\section*{Appendix: The constant channel current in the Miller interval}

Consider the turn-on of a transistor with grounded source whose drain node is fed by a constant load current $I$. A constant voltage $V_d$ drives the gate through $R_g$, and lead inductances are set to zero. Write the gate voltage as $V_p+\delta$, with plateau voltage $V_p$ and $D=V_d-V_p>0$. The channel is taken to stay saturated down to drain voltage $v=0$, carrying $i=I+g_m\delta$ with constant $g_m$.

All capacitances are differential. The gate--source capacitance $C_{gs}$ is constant. The gate--drain capacitance depends on the drain--gate voltage and is written $C_{gd}(w)$, with $w=v-\delta$. The remaining capacitance from the drain to fixed potentials is $C_x(v)$. The interval starts at $t=0$ with $\delta=0$ and $v$ at the bus voltage $V_b$, and ends at $t_f$ with $v=0$. Integrals over $t$ run from $0$ to $t_f$, those over $v$ from $0$ to $V_b$. Current balance at gate and drain reads
\begin{equation}\label{eq:gate}
\frac{D-\delta}{R_g}=C_{gs}\dot\delta-C_{gd}(w)\,\dot w ,
\end{equation}
\begin{equation}\label{eq:drain}
i-I=g_m\delta=-C_x(v)\,\dot v-C_{gd}(w)\,\dot w .
\end{equation}

\subsection*{Where the assumption enters}

Assuming $i=I$ replaces Eq.~\eqref{eq:drain} by $\delta=0$. Equation~\eqref{eq:gate} then gives $\dot v=-D/(R_gC_{gd})$, so the fall time and the channel dissipation $E=\int vi\,dt$ become
\begin{equation}\label{eq:zero}
t_0=\frac{R_gQ_{gd}}{D},\qquad E_0=\frac{IR_gM}{D},
\end{equation}
with $Q_{gd}=\int C_{gd}\,dv$ and $M=\int vC_{gd}\,dv$. The assumption enters twice: it fixes the gate current, and it removes the capacitive discharge current from $E$.

\subsection*{Dropping it}

Define $A=-\int vC_{gd}(w)\dot w\,dt$ and $B=\int v\dot\delta\,dt=-\int\delta\,\dot v\,dt$; the two forms of $B$ agree because $v\delta$ vanishes at both ends. Multiplying Eqs.~\eqref{eq:gate} and \eqref{eq:drain} by $v$, integrating, and eliminating $\int v\,dt$ and $\int v\delta\,dt$ from $E$ gives
\begin{equation}\label{eq:balance}
E=\frac{IR_g}{D}\,(A+C_{gs}B)+\Bigl(1+\frac{I}{g_mD}\Bigr)\Bigl(A+\int vC_x\,dv\Bigr).
\end{equation}
Now expand in $1/g_m$, writing $C_s=C_{gd}+C_x$ and $Q_s=\int C_s\,dv$. The zeroth-order slope, inserted in Eq.~\eqref{eq:drain}, yields
\begin{equation}\label{eq:shift}
\delta=\frac{D\,C_s(v)}{g_mR_g\,C_{gd}(v)}+O(g_m^{-2}).
\end{equation}
Eliminating $\dot v$ between Eqs.~\eqref{eq:gate} and \eqref{eq:drain} shows that $\delta$ relaxes to this value at a rate growing linearly with $g_m$, so the initial transient affects $A$ and $B$ at second order. To first order, $v=w+\delta$ gives $A=M+\int\delta\,C_{gd}\,dv$ and $B=\int\delta\,dv$. Hence
\begin{equation}\label{eq:energy}
E=E_0+W+E_1+O(g_m^{-2}),\qquad W=\int vC_s\,dv ,
\end{equation}
\begin{equation}\label{eq:eone}
E_1=\frac{1}{g_m}\left[\frac{IW}{D}+I\int\Bigl(1+\frac{C_{gs}}{C_{gd}}\Bigr)C_s\,dv+\frac{DQ_s}{R_g}\right].
\end{equation}
The first correction, $W$, is independent of $I$ and $R_g$ and survives as $g_m\to\infty$, where the plateau is flat. The plateau shift adds $E_1$. Integrating Eqs.~\eqref{eq:gate} and \eqref{eq:drain} without the factor $v$, with $w$ ending at $-\delta(t_f)$, gives $t_f=t_0+t_1+O(g_m^{-2})$, where
\begin{equation}\label{eq:time}
t_1=\frac{1}{g_m}\left[\frac{Q_s}{D}+\bigl(C_{gs}+C_{gd}(0)\bigr)\frac{C_s(0)}{C_{gd}(0)}\right].
\end{equation}

\subsection*{Size}

Take a model of a 100~V GaN transistor switching 48~V and 20~A, with $C_{gd}(w)=C_0/(1+w/V_0)$ and constant $C_x$. The assumed parameters are $C_0$ = 200~pF, $V_0$ = 5~V, $C_x$ = 500~pF, $C_{gs}$ = 600~pF, $g_m$ = 60~S, $V_p$ = 2.5~V, $V_d$ = 5~V and $R_g$ = 5~$\Omega$.

For this model $Q_{gd}$ = 2.36~nC and $M$ = 36.2~nJ, so $t_0$ = 4.72~ns and $E_0$ = 1448~nJ. The leading term of Eq.~\eqref{eq:shift} is largest at $V_b$, where it gives a shift of 0.23~V and an excess channel current of 13.8~A.

The first correction is $W$ = 612~nJ, or 42\% of $E_0$. The next, $E_1$ = 239~nJ, adds 17\% of $E_0$, while $t_1$ = 0.22~ns lengthens the fall by 4.7\%. Since $E_0$ is proportional to $R_g$, the correction $W$ exceeds $E_0$ for gate resistances below $DW/(IM)$ = 2.1~$\Omega$.

The corrected dissipation $E_0+W+E_1$ lies above the constant-current estimate $E_0$ by a nearly fixed 852~nJ in the figure, which shows the sum and its three terms against $R_g$ with all other parameters as above. Lowering $R_g$ takes $E_0$ down through the level of $W$, but leaves $W$ unchanged and $E_1$ almost so. The shift in Eq.~\eqref{eq:shift} grows as $1/R_g$, so the expansion is least accurate at the left edge.

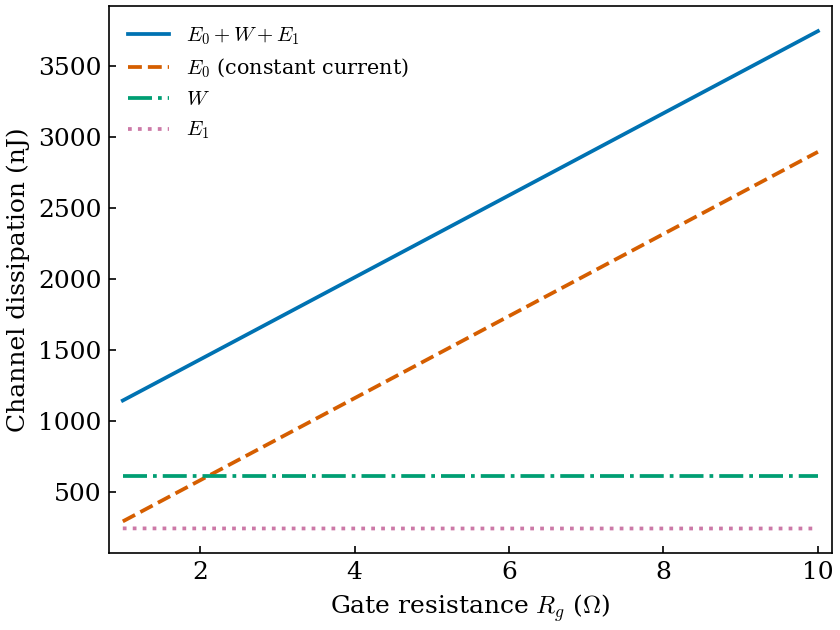

